# Variance of deprotection from acid noise and discrete protecting groups

A voxel is a small, fixed volume of a chemically amplified resist. Exposure creates acid in it, and during the bake that follows, the acid catalyses the removal of protecting groups from the polymer. We seek the variance of the fraction of groups that survive the bake. The variance is taken over an ensemble of voxels that are prepared, exposed and baked under the same nominal conditions.

## 1. Premises and notation

Angle brackets $\langle\,\cdot\,\rangle$ denote the ensemble mean, and $\operatorname{Var}U=\langle U^2\rangle-\langle U\rangle^2$ is the variance of a quantity $U$. Its standard deviation is $\sigma_U=\sqrt{\operatorname{Var}U}$. The conditional mean $\langle U\mid h\rangle$ and the conditional variance $\operatorname{Var}(U\mid h)$ refer to the voxels that share one value of $h$.

**P1. Groups.** Every voxel holds the same number $B\ge 1$ of protecting groups. All are intact when the bake starts, and their removal is irreversible.

**P2. Acid.** The acid concentration at the start of the bake, $h\ge 0$, varies at random from voxel to voxel, with mean $\bar h>0$. Its relative deviation $\delta$ and the relative acid noise $r$ are defined by

$$
\delta=\frac{h-\bar h}{\bar h},\qquad r=\frac{\sigma_h}{\bar h},
$$

so that $\langle\delta\rangle=0$ and $\langle\delta^2\rangle=r^2$. During the bake the concentration is uniform within each voxel and equals $h\,g(t)$. The function $g(t)\ge 0$, with $g(0)=1$, is the same for all voxels and does not depend on which groups have reacted.

**P3. Kinetics.** At given $h$, the groups react independently of one another. An intact group is removed in a short interval $dt$ with probability $k\,h\,g(t)\,dt$, where $k>0$ is a rate constant. The bake lasts a time $t_b$.

**P4. Small noise.** Small acid noise means the limit $r\to 0$ at a fixed mean extent of reaction, with $\langle\delta^4\rangle\le C r^4$ for a constant $C$ that does not depend on $r$. This premise is first used in Section 5.

Give group $i$ the indicator $X_i=1$ if it survives and $X_i=0$ if it is removed. The surviving fraction of a voxel is

$$
M=\frac1B\sum_{i=1}^{B}X_i .
$$

The deprotected fraction is $1-M$. A change of sign and an added constant leave a variance unchanged, so $\operatorname{Var}M$ is also the variance of deprotection.

## 2. One group at a given acid level

> **Predict.** If the acid concentration is doubled, what happens to the probability that a given group survives? Is it halved, or does it change in another way?

Let $P(t)$ be the probability that the group is intact at time $t$. To be intact at $t+dt$, it must be intact at $t$ and then escape reaction during $dt$. By P3,

$$
P(t+dt)=P(t)\,[1-k\,h\,g(t)\,dt],\qquad\text{so}\qquad \frac{dP}{dt}=-k\,h\,g(t)\,P .
$$

Divide by $P$ and integrate from $P(0)=1$ to the end of the bake. The survival probability $p=P(t_b)$ is

$$
p=e^{-Kh},\qquad K=k\int_0^{t_b}g(t)\,dt . \tag{1}
$$

Doubling $h$ therefore squares the survival probability. The constant $K$ has the dimension of volume and carries the whole effect of the bake.

Define the mean extent of reaction $a$ and the survival probability $m$ at the mean acid level:

$$
a=K\bar h,\qquad m=e^{-K\bar h}=e^{-a}. \tag{2}
$$

We take $a>0$, so that $0<m<1$ and $a=-\ln m$. Since $h=\bar h(1+\delta)$, equation (1) becomes $p=m\,e^{-a\delta}$. Thus $m$ is a fixed number, while $p$ varies from voxel to voxel.

## 3. Many groups at a given acid level

> **Predict.** Take a set of voxels that all have the same $h$. Do they end with the same surviving fraction? If they do not, how does the variance depend on $B$?

An indicator takes the values 0 and 1, so $X_i^2=X_i$. Its conditional mean and variance are therefore

$$
\langle X_i\mid h\rangle=p,\qquad \operatorname{Var}(X_i\mid h)=p-p^2=p(1-p).
$$

At given $h$ the indicators are independent by P3, so their variances add, and the sum of $B$ of them has variance $Bp(1-p)$. Dividing a random quantity by $B$ divides its variance by $B^2$. Hence

$$
\langle M\mid h\rangle=p,\qquad \operatorname{Var}(M\mid h)=\frac{p(1-p)}{B}. \tag{3}
$$

Voxels with identical acid content end with different surviving fractions, because each holds a finite number of groups and each group either survives or reacts. This is the noise of discrete protecting groups, and its variance falls as $1/B$.

## 4. Letting the acid level fluctuate

> **Predict.** The acid level sets the probability with which the groups react, so the two sources of noise are linked. Does a cross term appear when they are combined?

Write $\bar m=\langle M\rangle$ for the ensemble mean. Averaging the first relation in (3) over $h$ gives $\bar m=\langle p\rangle$. Split the deviation of $M$ from this mean into two parts:

$$
M-\bar m=(M-p)+(p-\bar m).
$$

The first part is the scatter of the groups about the value set by the voxel's own acid. The second is the displacement of that value from the ensemble mean. Square and average:

$$
\operatorname{Var}M=\langle(M-p)^2\rangle+2\langle(M-p)(p-\bar m)\rangle+\langle(p-\bar m)^2\rangle .
$$

Evaluate the middle term by averaging first at fixed $h$. The factor $p-\bar m$ is then a constant, and $\langle M-p\mid h\rangle=0$ by (3). The cross term vanishes for each $h$, and so it vanishes in the ensemble. What remains is the law of total variance,

$$
\operatorname{Var}M=\big\langle\operatorname{Var}(M\mid h)\big\rangle+\operatorname{Var}\langle M\mid h\rangle
=\frac{\langle p(1-p)\rangle}{B}+\operatorname{Var}p . \tag{4}
$$

To simplify the first term, use $\langle p^2\rangle=\bar m^2+\operatorname{Var}p$. It gives

$$
\langle p(1-p)\rangle=\bar m-\langle p^2\rangle=\bar m(1-\bar m)-\operatorname{Var}p .
$$

Substitution in (4) yields

$$
\operatorname{Var}M=\frac{\bar m(1-\bar m)}{B}+\Big(1-\frac1B\Big)\operatorname{Var}p . \tag{5}
$$

Equation (5) follows from P1 to P3 and holds for acid noise of any size.

> **Predict.** Let $B$ grow without limit while the distribution of $h$ stays the same. Does the variance go to zero?

By (5), it tends to $\operatorname{Var}p$. The reason lies in the covariance of two different groups. Conditional independence gives $\langle X_iX_j\mid h\rangle=p^2$ for $i\ne j$, and therefore

$$
\langle X_iX_j\rangle-\langle X_i\rangle\langle X_j\rangle=\langle p^2\rangle-\bar m^2=\operatorname{Var}p .
$$

Groups in one voxel are correlated because they share their acid. The variance of $\sum_i X_i$ contains $B$ diagonal terms, each equal to $\bar m(1-\bar m)$, and $B(B-1)$ covariances, each equal to $\operatorname{Var}p$. Division by $B^2$ reproduces (5) and shows that the covariances keep a finite weight as $B$ grows.

## 5. Small acid noise

Equation (5) contains two quantities still to be found, $\bar m$ and $\operatorname{Var}p$. Both follow from an expansion of $p$ about the mean acid level.

> **Predict.** Is the ensemble mean $\bar m$ larger than $m=e^{-K\bar h}$, smaller, or equal to it? At what power of $r$ does a difference first appear?

Apply Taylor's theorem with the Lagrange remainder to $e^{-x}$, with $x=Kh$, about $x=a$. Since $x-a=a\delta$,

$$
p=m-ma\,\delta+\rho,\qquad \rho=\tfrac12e^{-\xi}a^2\delta^2, \tag{6}
$$

where $\xi$ lies between $a$ and $Kh$. Neither of these is negative, so $e^{-\xi}\le1$ and

$$
0\le\rho\le\tfrac12a^2\delta^2 .
$$

**The mean.** Average (6). The linear term drops out because $\langle\delta\rangle=0$, which leaves $\bar m-m=\langle\rho\rangle$. Thus

$$
0\le\bar m-m\le\tfrac12a^2r^2 . \tag{7}
$$

Acid noise raises the mean surviving fraction. The exponential is convex, so a deficit of acid saves more groups than an equal surplus removes. The shift is of order $r^2$, and $m$ is the mean surviving fraction to first order in $r$.

> **Predict.** Keep the linear term of (6) and drop the remainder. What is $\operatorname{Var}p$, written in terms of $m$ and $r$?

**The variance.** The linear term $-ma\,\delta$ has standard deviation $mar$. With $a=-\ln m$, its variance is

$$
m^2a^2r^2=(m\ln m)^2r^2 .
$$

The factor $m\ln m$ is the slope $dp/d\ln h$ at $h=\bar h$. It converts a relative change of acid into an absolute change of surviving fraction.

To bound the effect of the remainder, use the triangle inequality for standard deviations, $|\sigma_{U+W}-\sigma_U|\le\sigma_W$, which holds for any two quantities of finite variance. Take $U=-ma\,\delta$ and $W=\rho$. By P4,

$$
|\sigma_p-mar|\le\sigma_\rho\le\sqrt{\langle\rho^2\rangle}\le\tfrac12a^2\sqrt{\langle\delta^4\rangle}\le\tfrac12a^2\sqrt C\,r^2 .
$$

Write $\sigma_p=mar+\eta$, so that $\sigma_p^2-m^2a^2r^2=2mar\,\eta+\eta^2$. Inserting the bound on $|\eta|$ gives

$$
\big|\operatorname{Var}p-(m\ln m)^2r^2\big|\le ma^3\sqrt C\,r^3+\tfrac14a^4C\,r^4 . \tag{8}
$$

**The result.** In (5), replace $\bar m$ by $m$, replace $\operatorname{Var}p$ by its leading term, and drop $\operatorname{Var}p/B$. Then

$$
\boxed{\;\operatorname{Var}M\approx V=\frac{m(1-m)}{B}+(m\ln m)^2r^2\;} \tag{9}
$$

We call the first term the group term, $V_{\rm grp}$, and the second the acid term, $V_{\rm acid}$.

> **Predict.** A term divided by $B$ was dropped on the way to (9). Must $B$ be large for (9) to hold, or is small $r$ enough?

Each of the three changes has a bound. The first alters the numerator of the group term by

$$
|\bar m(1-\bar m)-m(1-m)|=(\bar m-m)\,|1-\bar m-m|\le\tfrac12a^2r^2,
$$

where we used (7) and the fact that $m$ and $\bar m$ lie between 0 and 1. The second change is bounded by (8).

For the third, the slope of $e^{-x}$ has magnitude at most 1 for $x\ge0$, so $|p-m|\le a|\delta|$. A mean square deviation is smallest when taken about the mean, and hence $\operatorname{Var}p\le\langle(p-m)^2\rangle\le a^2r^2$. Adding the three bounds gives

$$
|\operatorname{Var}M-V|\le\frac{3a^2r^2}{2B}+ma^3\sqrt C\,r^3+\tfrac14a^4C\,r^4 . \tag{10}
$$

The sum $V$ is at least as large as either of its terms. We may therefore bound the relative error by dividing the first term of (10) by $V_{\rm grp}$ and the other two by $V_{\rm acid}$:

$$
\frac{|\operatorname{Var}M-V|}{V}\le\frac{3a^2r^2}{2m(1-m)}+\frac{a\sqrt C\,r}{m}+\frac{a^2C\,r^2}{4m^2}. \tag{11}
$$

The right side does not contain $B$, and it tends to zero with $r$ at fixed $m$. Under P1 to P4, small $r$ is enough for (9) to hold, whatever the number of groups.

## 6. Where each term peaks

Vary $m$ at fixed $B$ and $r$. By (2), this can be done by changing the bake constant $K$ while the distribution of acid stays the same.

> **Predict.** Both terms of (9) vanish as $m\to0$ and as $m\to1$. Do they reach their maxima at the same $m$?

The group term can be written as

$$
V_{\rm grp}=\frac1B\Big[\tfrac14-\big(m-\tfrac12\big)^2\Big],
$$

so its maximum is $1/(4B)$, at $m=1/2$. The acid term is $V_{\rm acid}=r^2a^2e^{-2a}$, and its derivative is

$$
\frac{dV_{\rm acid}}{da}=2r^2a(1-a)\,e^{-2a}.
$$

This is positive for $0<a<1$ and negative for $a>1$. The acid term therefore peaks at $a=1$:

$$
m=\frac1e,\qquad V_{\rm acid}^{\max}=\frac{r^2}{e^2}. \tag{12}
$$

The peak comes from two competing factors in the slope $a\,e^{-a}$. A given relative change of acid shifts the exponent in proportion to $a$, while the fraction of groups left to respond falls as $e^{-a}$. Both terms of (9) rise with $m$ below $1/e$, and both fall above $1/2$, so the maximum of their sum lies between these two values.

The ratio of the two terms is

$$
\frac{V_{\rm acid}}{V_{\rm grp}}=\frac{B}{B^*},\qquad B^*=\frac{1-m}{m\,(\ln m)^2\,r^2}. \tag{13}
$$

The acid term is the larger one when the voxel holds more than $B^*$ groups.

## 7. Acid noise from photon absorption

A further premise connects $r$ with the exposure.

**P5. Acid generation.** The number $J$ of photons absorbed in a voxel is Poisson distributed, with a mean $\nu$ proportional to the dose. Each absorbed photon independently creates a random number of acid molecules in that voxel. This yield has the same distribution for every photon, with mean $y>0$, variance $s^2$ and a finite fourth moment. If $N$ is the total number of acid molecules and $v$ the voxel volume, then $h=N/v$.

> **Predict.** The argument that gave (4) applies to any conditioning variable. What does it give for $\operatorname{Var}N$ when we condition on $J$?

At given $J$, the means and variances of the independent yields add, so $\langle N\mid J\rangle=Jy$ and $\operatorname{Var}(N\mid J)=Js^2$. A Poisson number has variance equal to its mean. Therefore $\langle N\rangle=\nu y$ and $\operatorname{Var}N=\nu s^2+\nu y^2$. The volume cancels in the relative noise, and

$$
r^2=\frac{\operatorname{Var}N}{\langle N\rangle^2}=\frac1\nu+\frac{s^2}{\nu y^2}. \tag{14}
$$

The first term is photon shot noise. The second is the chemical noise of converting photons into acid.

> **Predict.** Now vary $m$ by changing the dose at fixed $K$. Does the acid term still peak at $m=1/e$?

The extent of reaction $a=K\nu y/v$ is proportional to $\nu$, while $r^2$ is proportional to $1/\nu$. Their product $b=ar^2$ is independent of dose. Thus

$$
V_{\rm acid}=b\,a\,e^{-2a},\qquad \frac{dV_{\rm acid}}{da}=b\,(1-2a)\,e^{-2a}.
$$

Along this path the acid term peaks at $a=1/2$, that is, at $m=e^{-1/2}$. At that point $r^2=2b$, so the small-noise premise requires small $b$. The peak at $1/e$ in (12) belongs to the condition of fixed $r$.

## 8. A closed form for a Poisson acid count

Specialise P5 so that each absorbed photon creates one acid molecule with probability $y$ and none otherwise. For a real number $z$, independence of the yields gives $\langle z^N\mid J\rangle=(1-y+yz)^J$. The Poisson average of a power $w^J$ is

$$
\langle w^J\rangle=\sum_{J=0}^{\infty}e^{-\nu}\frac{(\nu w)^J}{J!}=e^{\nu(w-1)}.
$$

Setting $w=1-y+yz$ gives

$$
\langle z^N\rangle=e^{n(z-1)},\qquad n=\nu y . \tag{15}
$$

This is the generating function of a Poisson number of mean $n$, so $r^2=1/n$. The fourth central moment of that distribution is $n+3n^2$. Hence $\langle\delta^4\rangle=(3+r^2)r^4$, and P4 holds with $C=4$ for $r\le1$.

> **Predict.** Write the survival probability as $p=e^{-\kappa N}$, where $\kappa=K/v=a/n=ar^2$. Which two choices of $z$ in (15) supply everything that (5) needs?

The choice $z=e^{-\kappa}$ gives $\langle p\rangle$, and $z=e^{-2\kappa}$ gives $\langle p^2\rangle$. Put $q=1-e^{-\kappa}$, so that $1-e^{-2\kappa}=2q-q^2$. Then $\langle p\rangle=e^{-nq}$ and $\langle p^2\rangle=e^{-2nq+nq^2}$, which give

$$
\bar m=e^{-nq},\qquad \operatorname{Var}p=\bar m^2\big(e^{nq^2}-1\big). \tag{16}
$$

Equations (5) and (16) determine the variance for a Poisson acid count without any expansion in $r$.

To compare them with (9), expand $q=\kappa-\kappa^2/2+O(\kappa^3)$ at fixed $a$:

$$
nq=a-\tfrac12a^2r^2+O(r^4),\qquad nq^2=a^2r^2\big[1-ar^2+O(r^4)\big].
$$

The two factors of $\operatorname{Var}p$ become

$$
\bar m^2=m^2\big[1+a^2r^2+O(r^4)\big],\qquad
e^{nq^2}-1=a^2r^2\big[1-ar^2+\tfrac12a^2r^2+O(r^4)\big].
$$

Their product is

$$
\operatorname{Var}p=(m\ln m)^2r^2\Big[1+a\big(\tfrac32a-1\big)r^2+O(r^4)\Big]. \tag{17}
$$

The leading term is the acid term of (9). For a Poisson count its first relative correction is of order $r^2$, and that correction vanishes at $a=2/3$.

## 9. Numerical illustration

Take a model of a tert-butyl methacrylate resist that obeys P1 to P3, with each tert-butyl ester group counted as one protecting group. The assumed parameters are $B$ = 500 groups per voxel, $m$ = 0.5 and $r$ = 0.2. All the results below belong to this model.

> **Predict.** The chosen $m$ puts the group term at its maximum, while the acid term is away from its peak. Which of the two is larger?

The extent of reaction is $a=-\ln m$ = 0.693, and the squared slope is $(m\ln m)^2$ = 0.120. Equation (13) gives $B^*$ = 52.0. The voxel holds more groups than this, so the acid term is the larger, by a factor of 9.61. Equation (9) gives the following values.

| Contribution | Variance | Standard deviation |
|---|---|---|
| Groups, $m(1-m)/B$ | 5.00 × 10⁻⁴ | 0.0224 |
| Acid, $(m\ln m)^2r^2$ | 0.00480 | 0.0693 |
| Both, $V$ | 0.00530 | 0.0728 |

The variances add, so the standard deviations combine in quadrature. The acid supplies 90.6 % of the variance. At this $r$ the acid term would peak at $m=1/e$ = 0.368 with the value 0.00541, and at the chosen $m$ it stands at 88.8 % of that maximum.

To evaluate the error of (9), assume in addition the Poisson acid count of Section 8, whose mean is $n=1/r^2$ = 25 molecules per voxel. Equation (16) gives $\bar m$ = 0.5048, above $m$ as (7) requires, and $\operatorname{Var}p$ = 0.004808. Equation (5) then gives $\operatorname{Var}M$ = 0.005298, against $V$ = 0.005305 from (9). The small-noise formula is too high by 0.12 %. Here $a$ lies near $2/3$, so the coefficient $a(\tfrac32a-1)$ of the first correction in (17) is as small as 0.028.

The survival probability $m$ is varied in the figure, at fixed $B$ = 500 and $r$ = 0.2, to show the two terms of (9), their sum $V$, and the full variance for a Poisson acid count. The group term peaks at $m=1/2$ and the acid term at $m=1/e$, and since the acid term dominates there, the maximum of $V$ lies close to $1/e$. The sum follows the full result closely for $m$ above about $1/2$ and falls below it at smaller $m$, where $a$ is larger and the relative correction in (17) grows.

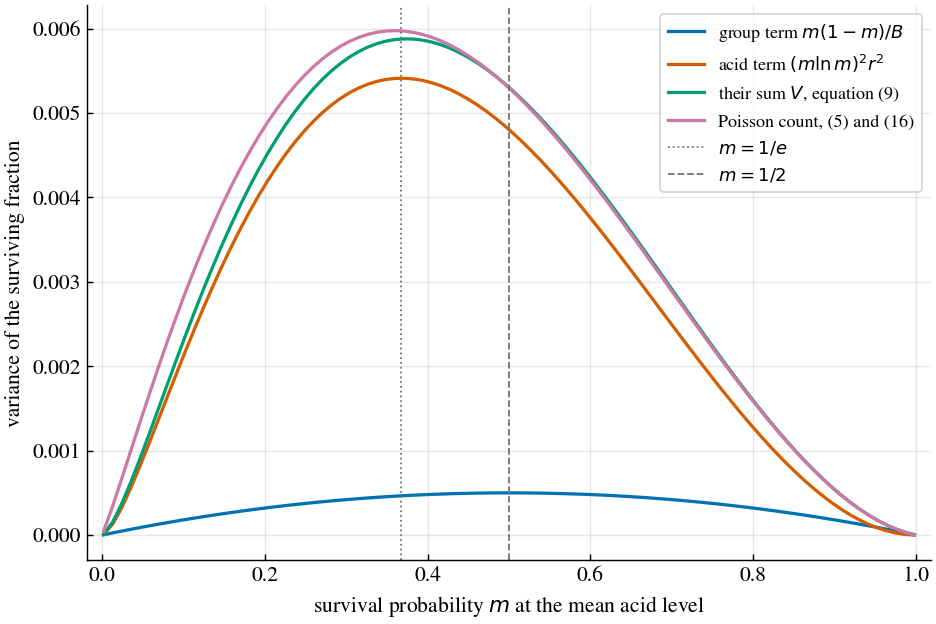

> **Predict.** Which lowers the noise more at the same $m$: doubling $B$ at fixed $r$, or doubling the dose at fixed $B$ while halving $K$?

Doubling $B$ halves the group term and leaves the acid term unchanged, which lowers the standard deviation from 0.0728 to 0.0711. Doubling the dose halves $r^2$ by (14), and halving $K$ keeps $m$ the same by (2). This halves the acid term and lowers the standard deviation to 0.0539. In this voxel, where $B>B^*$, doubling the dose gives the greater reduction.